# Why do parities at eight points tell a Weyl semimetal from an axion insulator?

## Question

I have read that a magnetic crystal with inversion symmetry (magnetic space group $P\bar1$) has the symmetry indicator group $\mathbb Z_2^3\times\mathbb Z_4$, and that the indicators are found by counting odd-parity occupied states at eight points of the Brillouin zone. An odd total is supposed to imply Weyl points, and a total of 2 modulo 4 an axion insulator.

Where does the 4 come from, when parity takes two values? How can eight points fix an integral over the whole zone, and which assumptions are needed? I want to apply this to antiferromagnetic MnBi₂Te₄, so a worked example for a layered antiferromagnet would help.

## Answer

### 1. Premises and notation

1. The electrons are independent, with a Bloch Hamiltonian $H(\mathbf k)$ that is smooth in $\mathbf k$. Positions are measured in the primitive vectors of the magnetic lattice, so each $k_i$ has period $2\pi$.
2. Inversion $P$ about a fixed origin is a symmetry. It does not act on spin, so $P^2=1$ in the double group as well. Time reversal is not assumed.
3. The lowest $n$ bands are called occupied. They are separated from band $n+1$ at the eight time-reversal-invariant momenta (TRIM) $\mathbf K=\pi\mathbf m$, with $m_i\in\{0,1\}$. "Gapped" means that they are separated at every $\mathbf k$.

Each TRIM equals its negative up to a reciprocal lattice vector, so its states can be labelled by parity. Let $n_-(\mathbf K)$ be the number of odd occupied states there, and define

$$S=\sum_{\mathbf K}n_-(\mathbf K),\qquad z_4=S \bmod 4,\qquad z_{2,i}=\sum_{\mathbf K:\,K_i=\pi}n_-(\mathbf K)\bmod 2. \tag{1}$$

I work with the cell-periodic parts $u_{\mathbf k}$ of the Bloch functions. On them $P$ is a unitary operator independent of $\mathbf k$, with $PH(\mathbf k)P=H(-\mathbf k)$. A *frame* $U(\mathbf k)$ is a row of $n$ orthonormal states spanning the occupied space. It is called periodic if the full Bloch functions $e^{i\mathbf k\cdot\mathbf r}u_{\mathbf k}$ are periodic in $\mathbf k$.

Inversion maps the occupied space at $\mathbf k$ onto that at $-\mathbf k$, which defines the unitary *sewing matrix* $B$:

$$PU(\mathbf k)=U(-\mathbf k)B(\mathbf k). \tag{2}$$

Applying $P$ twice gives $B(-\mathbf k)=B(\mathbf k)^\dagger$. In a periodic frame $B$ is periodic and $B(\mathbf K)$ is the matrix of parity, so $\det B(\mathbf K)=(-1)^{n_-(\mathbf K)}$.

The Berry connection, its trace and the curvature are

$$a=U^\dagger dU,\qquad A_i=i\,\mathrm{Tr}\,a_i,\qquad F_{ij}=\partial_iA_j-\partial_jA_i .$$

A gapped plane of constant $k_3$ has the integer Chern number $C_3(k_3)=\frac1{2\pi}\int F_{12}\,dk_1dk_2$, and cyclically for $C_1$ and $C_2$. In a gapped crystal these three integers are independent of the plane; they are the weak Chern numbers.

I use a standard theorem on complex vector bundles: a smooth periodic frame exists on any gapped cylinder in the zone, and it exists on the whole zone of a gapped crystal if and only if $C_1=C_2=C_3=0$.

Since $P$ is constant and unitary, the frame $PU$ has the same connection as $U$. Equation (2) therefore gives

$$a=B^{-1}\tilde aB+B^{-1}dB,\qquad \tilde a_i(\mathbf k)=-a_i(-\mathbf k), \tag{3}$$

where $\tilde a$ is the connection of $U(-\mathbf k)$. Taking the trace, and then the curl,

$$A_i(\mathbf k)=-A_i(-\mathbf k)+i\,\partial_i\ln\det B,\qquad F_{ij}(\mathbf k)=F_{ij}(-\mathbf k). \tag{4}$$

### 2. The indicator group

The indicator group is the group of all parity data $(n;n_-(\mathbf K))$ modulo the data of atomic insulators, meaning bands built from localized orbitals. Formal differences of band structures are allowed.

Away from the TRIM no operation other than a translation leaves $\mathbf k$ fixed, so no compatibility relation links the eight numbers $n_-(\mathbf K)$. The data thus form the lattice $\mathbb Z^9$.

An orbital of parity $p=\pm1$ can sit at any of the eight inversion centres $\mathbf s/2$, with $s_i\in\{0,1\}$. Inversion takes its copy in cell $\mathbf R$ to $p$ times its copy in cell $-\mathbf R-\mathbf s$. For the Bloch sum with coefficients $e^{i\mathbf k\cdot\mathbf R}$, the sewing matrix is then the number

$$b(\mathbf k)=p\,e^{-i\mathbf k\cdot\mathbf s},\qquad\text{so}\qquad n_-(\pi\mathbf m)=\tfrac12\left[1-p\,(-1)^{\mathbf m\cdot\mathbf s}\right]. \tag{5}$$

A pair of orbitals at general positions $\pm\mathbf x$ gives one even and one odd state at each TRIM. This repeats the data of an even and an odd orbital at the origin, so the bands (5) generate all atomic data.

The even orbital at the origin changes $n$ and leaves every $n_-$ alone, so $n$ drops out of the quotient. The odd orbital at the origin gives the constant function $n_-=1$. Reversing $p$ replaces $n_-$ by $1-n_-$, so it remains to list the even orbitals with $\mathbf s\ne0$. With $(-1)^{m_i}=1-2m_i$, they give three functions of each of the first two types below and one of the third:

$$m_i,\qquad m_i+m_j-2m_im_j,\qquad \sum_i m_i-2\sum_{i<j}m_im_j+4m_1m_2m_3 .$$

Subtracting the simpler functions from the later ones shows that the atomic data are the integer combinations of

$$1,\qquad m_i,\qquad 2m_im_j,\qquad 4m_1m_2m_3. \tag{6}$$

An arbitrary integer function on the eight corners has a unique expansion

$$n_-=c_0+\sum_ic_im_i+\sum_{i<j}c_{ij}m_im_j+c_{123}\,m_1m_2m_3 .$$

Its coefficients are integers, because they are successive finite differences of $n_-$. Comparison with (6) leaves each of the three $c_{ij}$ modulo 2 and $c_{123}$ modulo 4. The quotient is

$$\boxed{\mathbb Z_2^3\times\mathbb Z_4.}$$

The 4 is thus the coefficient of $m_1m_2m_3$ contributed by an orbital at the body centre of the cell.

To connect this with (1), sum the expansion over all corners and over a face:

$$S=8c_0+4\sum_ic_i+2\sum_{i<j}c_{ij}+c_{123},\qquad z_{2,3}\equiv c_{12}+c_{123}\pmod 2,$$

and cyclically. If all four indicators vanish, the first relation makes $c_{123}$ even, the second then makes each $c_{ij}$ even, and the first finally makes $c_{123}$ a multiple of 4. The converse follows by substitution. Hence **the indicators (1) vanish if and only if the data are an integer combination of atomic data**, and they label the classes of the quotient.

### 3. Parities fix Chern numbers modulo 2

Take a gapped plane $k_3=0$ or $k_3=\pi$. Choose a smooth frame, periodic in $k_1$, on the cylinder $0\le k_2\le\pi$. Each boundary circle, $k_2=0$ or $k_2=\pi$, is mapped onto itself by inversion and passes through two TRIM, $\mathbf K_a$ and $\mathbf K_b$.

On such a circle let $\gamma=\oint A_1\,dk_1$, and let the phase of $\det B$ advance by $2\pi\ell$ in one turn. Integrating the first equation of (4) gives $\gamma=-\gamma-2\pi\ell$, so

$$\gamma=-\pi\ell .$$

Because $\det B(-k_1)$ is the complex conjugate of $\det B(k_1)$, the phase advances by the same amount from $-\pi$ to $0$ as from $0$ to $\pi$, namely by $\pi\ell$. The values of $\det B$ at the two TRIM therefore differ by the factor $(-1)^\ell$, which means

$$\ell\equiv n_-(\mathbf K_a)+n_-(\mathbf K_b)\pmod 2 .$$

By (4) the curvature is even, so the cylinder carries half the flux of the plane. Stokes' theorem gives $\pi C_3=\gamma(0)-\gamma(\pi)$, that is, $C_3=\ell(\pi)-\ell(0)$, where the arguments are values of $k_2$. Therefore

$$C_3\equiv\sum_{\mathbf K\text{ in the plane}}n_-(\mathbf K)\pmod 2. \tag{7}$$

The same argument holds for the other two directions. In a gapped crystal, $z_{2,i}=C_i \bmod 2$.

### 4. Odd $S$ forces a gap closing

Add (7) for the two planes, which together contain all eight TRIM:

$$S\equiv C_3(\pi)-C_3(0)\pmod 2. \tag{8}$$

In a gapped crystal $C_3(k_3)$ is a continuous integer function and hence constant, so $S$ is even. **If $S$ is odd, the gap between bands $n$ and $n+1$ closes somewhere.**

To count the closings, add a premise: the planes $k_3=0,\pi$ are gapped, and each closing is an isolated crossing of two bands whose splitting is linear in all three directions. Such a crossing is a Weyl node. It emits Berry flux $2\pi\chi$, with chirality $\chi=\pm1$.

The field $(F_{23},F_{31},F_{12})$ has no divergence away from the nodes. Apply Gauss's theorem to the slab $0<k_3<\pi$. The fluxes through its side faces cancel by periodicity, leaving

$$C_3(\pi)-C_3(0)=\sum_{\text{nodes in the slab}}\chi .$$

Each term is odd, so by (8) the number of nodes in the slab has the parity of $S$.

Inversion pairs each of these nodes with one at $-\mathbf k$ in the other half of the zone. The curvature is the same at corresponding points of small spheres around the two nodes, while the outward normals are opposite. The partners thus have opposite chirality, and

$$\boxed{N_{\text{Weyl pairs}}\equiv S\pmod 2.} \tag{9}$$

Under the added premise, the classes $z_4=1$ and $z_4=3$ have an odd number of pairs.

### 5. The axion angle as a winding number

From here to the end of section 7, assume a gapped crystal with $C_1=C_2=C_3=0$. A smooth periodic frame then exists on the whole zone. With products of forms understood as wedge products, and $dk_1dk_2dk_3$ positively oriented, the axion angle is defined by the Chern–Simons integral

$$\theta=\frac1{4\pi}\int\mathrm{Tr}\left(a\,da+\tfrac23a^3\right). \tag{10}$$

A change of frame $U\to Ug$ sends $a$ to $g^{-1}ag+g^{-1}dg$. By the transformation law of the Chern–Simons form, the integrand changes by $-\frac13\mathrm{Tr}(g^{-1}dg)^3$ plus a total derivative. The latter integrates to zero by periodicity, so

$$\theta\to\theta-2\pi W[g],\qquad W[g]=\frac1{24\pi^2}\int\mathrm{Tr}\,(g^{-1}dg)^3. \tag{11}$$

The winding number $W$ is an integer for any smooth periodic unitary $g$. For $g$ in $SU(2)$ it is the degree of the map from the zone to the three-sphere. Thus $\theta$ is defined modulo $2\pi$.

Equation (3) says that $a$ is obtained from $\tilde a$ by the change of frame $g=B$. The map $\mathbf k\to-\mathbf k$ reverses orientation in three dimensions, so the integral (10) for $\tilde a$ is $-\theta$. Equation (11) gives $\theta=-\theta-2\pi W[B]$, or

$$\theta=-\pi W[B]. \tag{12}$$

Hence $\theta$ is $0$ or $\pi$ modulo $2\pi$. An *axion insulator* is the case $\theta=\pi$.

When two systems are stacked without coupling, $a$ and $B$ are block diagonal, so $\theta$, $S$ and the Chern numbers add. If $B$ is fully diagonal, each entry of $B^{-1}dB$ is an ordinary one-form, whose wedge product with itself vanishes, and so $W[B]=0$. In particular, an atomic band (5) has $\theta=0$. Its Chern numbers vanish because its Bloch sum is a smooth periodic frame.

### 6. If $S\equiv0 \pmod 4$, then $\theta=0$

The aim is to construct a frame in which $B$ is diagonal.

By (7) the three $z_{2,i}$ vanish, and by hypothesis so does $z_4$. Section 2 then makes the parity data an integer combination of atomic data. Stack the crystal with atomic bands that cancel the negative coefficients in this combination. This changes neither $\theta$ nor the Chern numbers. The enlarged system has $r$ occupied bands, and its data are the sum of those of $r$ atomic bands.

Suppose $r\ge2$, and let $b(\mathbf k)$ be the function (5) of one of these atomic bands. At each TRIM the occupied space contains a state of parity $b(\mathbf K)$. Choose a smooth periodic occupied vector $\xi(\mathbf k)$ that equals such a state at each TRIM; it may vanish elsewhere. Define

$$\phi(\mathbf k)=\xi(\mathbf k)+b(\mathbf k)\,P\xi(-\mathbf k).$$

Using $P^2=1$ and $b(\mathbf k)b(-\mathbf k)=1$, one finds

$$P\phi(\mathbf k)=b(\mathbf k)\,\phi(-\mathbf k). \tag{13}$$

At each TRIM $\phi=2\xi$, so $\phi$ is nonzero in a neighbourhood of those eight points.

Outside these neighbourhoods $\mathbf k$ and $-\mathbf k$ are distinct. We may therefore alter $\phi$ freely near $\mathbf k$ and let (13) fix the alteration near $-\mathbf k$. A zero of $\phi$ imposes $2r\ge4$ real conditions on three variables. By the transversality theorem, an arbitrarily small alteration removes all zeros.

After normalization, $\phi$ is a smooth periodic frame for one band that inversion maps to itself. That band has zero Chern numbers. Its orthogonal complement in the occupied space is therefore inversion symmetric, has zero Chern numbers, and carries the data of the remaining $r-1$ atomic bands.

Repeat the construction until one band is left. This last band has zero Chern numbers, so it too has a smooth periodic frame, and inversion maps it to itself. In the frame assembled from all these vectors $B$ is diagonal. By (12), $\theta=0$ modulo $2\pi$.

### 7. If $S\equiv2 \pmod 4$, then $\theta=\pi$

Because $\theta$ and $S$ add, one reference insulator settles this case. Let $\tau_i$ and $\sigma_i$ be Pauli matrices for orbital and spin, and take

$$H_{\rm ref}=-M\tau_1+\tau_2\,\mathbf d\cdot\boldsymbol\sigma,\qquad d_i=\sin k_i,\qquad M=2-\sum_i\cos k_i,\qquad P=\tau_1 .$$

The energies are $\pm D$, with $D=\sqrt{M^2+\mathbf d^2}$. The vector $\mathbf d$ vanishes at the TRIM, where $M$ is $-1$, $1$, $3$ or $5$, so the model is gapped. With the $SU(2)$ matrix $q=(M+i\,\mathbf d\cdot\boldsymbol\sigma)/D$,

$$H_{\rm ref}=-D\begin{pmatrix}0&q\\ q^\dagger&0\end{pmatrix},\qquad U=\frac1{\sqrt2}\begin{pmatrix}q\\1\end{pmatrix},\qquad H_{\rm ref}U=-DU .$$

This frame is smooth and periodic, so the Chern numbers vanish. Since $q(-\mathbf k)=q(\mathbf k)^\dagger$, the sewing matrix is

$$B=U(-\mathbf k)^\dagger\tau_1U(\mathbf k)=\tfrac12\left[q(-\mathbf k)^\dagger+q(\mathbf k)\right]=q(\mathbf k).$$

It equals $-1$ at $\mathbf k=0$ and $+1$ at the other seven TRIM, so $S=2$.

The degree of $q$ is the signed number of preimages of a regular value. The value $-1$ requires $\mathbf d=0$ and $M<0$, so its single preimage is $\mathbf k=0$. To first order there, $q=-(1-i\,\mathbf k\cdot\boldsymbol\sigma)$, which gives $\mathrm{Tr}(q^{-1}dq)^3=-12\,d^3k$ at that point. The Jacobian is nonzero and negative, so $W=-1$ and $\theta=\pi$.

The definition (10) gives the same value directly. Here $a=\frac12q^{-1}dq$ and $da=-2a^2$, so the integrand is $-\frac16\mathrm{Tr}(q^{-1}dq)^3$, and $\theta=-\pi W=\pi$.

Now stack any crystal that has $S\equiv2\pmod4$ with this reference. The stack has $S\equiv0\pmod 4$, so section 6 gives $\theta+\pi\equiv0\pmod{2\pi}$. Together with section 6 this proves

$$\boxed{\frac\theta\pi\equiv\frac12\sum_{\mathbf K}n_-(\mathbf K)\pmod 2} \tag{14}$$

for a gapped, inversion-symmetric crystal of independent electrons with zero weak Chern numbers.

The gap and the Chern numbers have to be checked separately from the parities. By (9), an even $S$ is compatible with an even number of Weyl pairs. By (7), $z_{2,i}=0$ is compatible with a nonzero even $C_i$.

### 8. Numerical illustration: a layered antiferromagnet

For the MnBi₂Te₄ setting I use a model of a layered antiferromagnet. Its structure and parameters are assumed, and the results belong to the model.

The magnetic cell contains two square-lattice layers, at heights $0$ and $\frac12$, labelled by $\rho_3=\pm1$ for a third set of Pauli matrices $\rho_i$. Each site carries spin and two orbitals of parity $\tau_1=\pm1$. The Hamiltonian is

$$\begin{aligned}H={}&-\mu\tau_1+v\,\tau_2(\sigma_1\sin k_1+\sigma_2\sin k_2)\\&+w\,\rho_1\left(\tau_1\cos\tfrac{k_3}2+\tau_2\sigma_3\sin\tfrac{k_3}2\right)+(J_s\rho_3+J_u)\,\sigma_3 ,\end{aligned}$$

with $\mu=\mu_0+v(2-\cos k_1-\cos k_2)$.

The assumed parameters are $\mu_0$ = 100 meV, an in-plane hopping $v$ = 300 meV, an interlayer hopping $w$ = 120 meV and a staggered exchange $J_s$ = 50 meV. The uniform exchange $J_u$ is zero in the antiferromagnet. For a state with a net magnetization I assume $J_u$ = 40 meV.

The model obeys $\tau_1H(\mathbf k)\tau_1=H(-\mathbf k)$, and a shift of $k_3$ by $2\pi$ conjugates $H$ with $\rho_3$. The parity operator at the TRIM is therefore $\tau_1$ for $k_3=0$ and $\tau_1\rho_3$ for $k_3=\pi$.

**Spectrum.** The operator $\Lambda=w\rho_1\cos(k_3/2)+J_s\tau_1\rho_3\sigma_3$ commutes with $H$. Its two terms anticommute, so its eigenvalues are $\pm\lambda$, with

$$\lambda=\sqrt{w^2\cos^2(k_3/2)+J_s^2}.$$

Write $H=X+Y+J_u\sigma_3$, where $X$ is the term containing $\sin k_1$ and $\sin k_2$, and

$$Y=(\Lambda-\mu)\tau_1+w\rho_1\tau_2\sigma_3\sin(k_3/2).$$

The two terms of $Y$ anticommute, $Y$ commutes with $\sigma_3$, and $X$ anticommutes with both $Y$ and $\sigma_3$. Squaring gives

$$E^2=v^2(\sin^2k_1+\sin^2k_2)+(\varepsilon_\pm\pm J_u)^2,\qquad \varepsilon_\pm^2=(\mu\pm\lambda)^2+w^2\sin^2\tfrac{k_3}2, \tag{15}$$

where the sign before $J_u$ is independent of the label of $\varepsilon_\pm$. The levels come in pairs $\pm E$, because $iX(Y+J_u\sigma_3)$ anticommutes with $H$. We occupy the lower four bands.

**Parities.** At a TRIM, $X=0$, and $H$ splits into $2\times2$ blocks of parity $p$ and spin $\sigma=\pm1$. Their levels are

$$E=\sigma J_u-p\mu\pm\lambda_0\quad(k_3=0),\qquad E=\sigma J_u\pm\sqrt{(\mu-p\sigma J_s)^2+w^2}\quad(k_3=\pi).$$

Here $\lambda_0=\sqrt{w^2+J_s^2}$ = 130 meV.

At $k_3=\pi$ each block has one negative level, since $J_u<w$, so $n_-=2$. At the three TRIM with $k_3=0$ other than the origin, $\mu\ge\mu_0+2v>\lambda_0+J_u$, so all odd levels are empty.

At the origin the four levels nearest zero are $-\Delta\pm J_u$ (odd) and $\Delta\pm J_u$ (even), where $\Delta=\lambda_0-\mu_0$ = 30 meV. The other two odd levels are positive. An odd and an even level cross when $J_u$ passes $\Delta$, and the assumed nonzero $J_u$ lies above this value.

| Quantity | Antiferromagnet | Magnetized state |
|---|---|---|
| $n_-$ at $(0,0,0)$ | 2 | 1 |
| $n_-$ at each other TRIM with $k_3=0$ | 0 | 0 |
| $n_-$ at each TRIM with $k_3=\pi$ | 2 | 2 |
| $S$ | 10 | 9 |
| $(z_{2,1},z_{2,2},z_{2,3};z_4)$ | $(0,0,0;2)$ | $(0,0,0;1)$ |

**Antiferromagnet.** For $J_u=0$, a zero of (15) requires a TRIM with $k_3=0$ and $\mu=\lambda_0$. None of the values $\mu_0$, $\mu_0+2v$, $\mu_0+4v$ equals $\lambda_0$, so the model is gapped. Its gap at the origin is $2\Delta$ = 60 meV.

Complex conjugation followed by $\rho_1\sigma_2$ leaves this $H(\mathbf k)$ unchanged at every $\mathbf k$. A constant antiunitary operation reverses the curvature, so $F_{ij}=0$ and all three Chern numbers vanish. The premises of (14) hold, and $z_4=2$ gives $\theta=\pi$: the antiferromagnetic model is an axion insulator.

**Magnetized state.** Now $S$ is odd, and (15) locates the gap closings. They require $\sin k_1=\sin k_2=0$ and $\varepsilon_\pm=J_u$. The branch $\varepsilon_+$ is excluded by $\varepsilon_+\ge\mu_0+J_s>J_u$. The three lines with $k_1$ or $k_2$ equal to $\pi$ are excluded by $\varepsilon_-\ge\mu-\lambda_0>J_u$.

On the remaining line, $k_1=k_2=0$,

$$\varepsilon_-^2=\mu_0^2+\lambda_0^2-2\mu_0\lambda(k_3).$$

As $k_3$ goes from $0$ to $\pi$, $\varepsilon_-$ rises strictly from $\Delta$ to 130 meV, so it passes $J_u$ once. The nodes lie at $(0,0,\pm k_W)$, with

$$\lambda_W=\frac{\mu_0^2+\lambda_0^2-J_u^2}{2\mu_0},\qquad k_W=2\arccos\frac{\sqrt{\lambda_W^2-J_s^2}}{w}.$$

This gives $\lambda_W$ = 126.5 meV and $k_W/\pi$ = 0.161.

At the nodes the energy has slope $v$ along $k_1$ and $k_2$. Along $k_3$ its slope is $\mu_0w^2\sin k_W/(4J_u\lambda_W)$ = 34.4 meV per unit of $k_3$. The splitting is thus linear in all three directions, and the planes $k_3=0,\pi$ are gapped. The magnetized model has one Weyl pair, an odd number, as (9) requires for $z_4=1$.

The two Weyl nodes appear as V-shaped zeros, at $k_3/\pi=\pm$0.161, when the gap $2|\varepsilon_--J_u|$ of the magnetized state ($J_u$ = 40 meV) is plotted along the line $k_1=k_2=0$. The gap of the antiferromagnet, with $J_u=0$ and the same $\mu_0$, $w$ and $J_s$, stays open along the whole line and has its minimum of 60 meV at the origin.

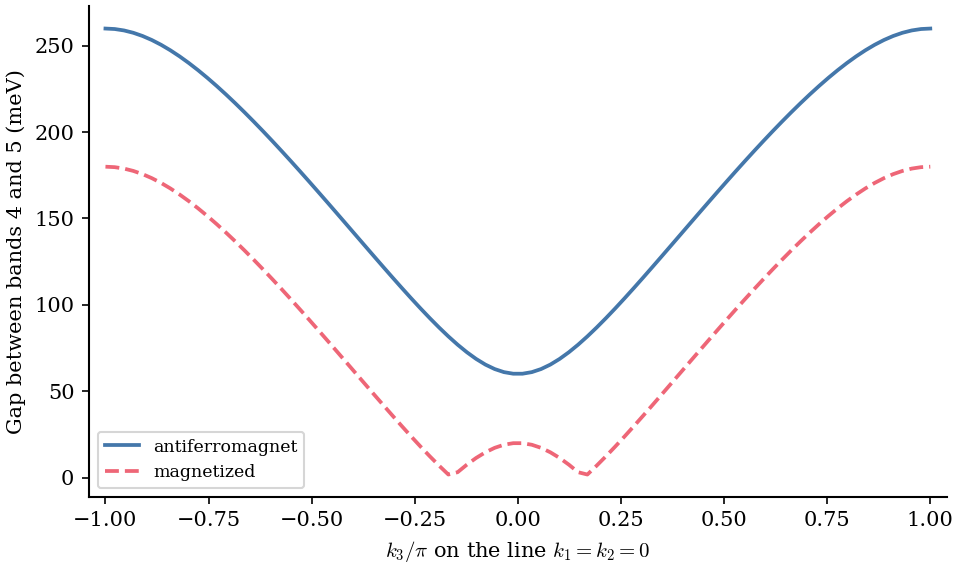

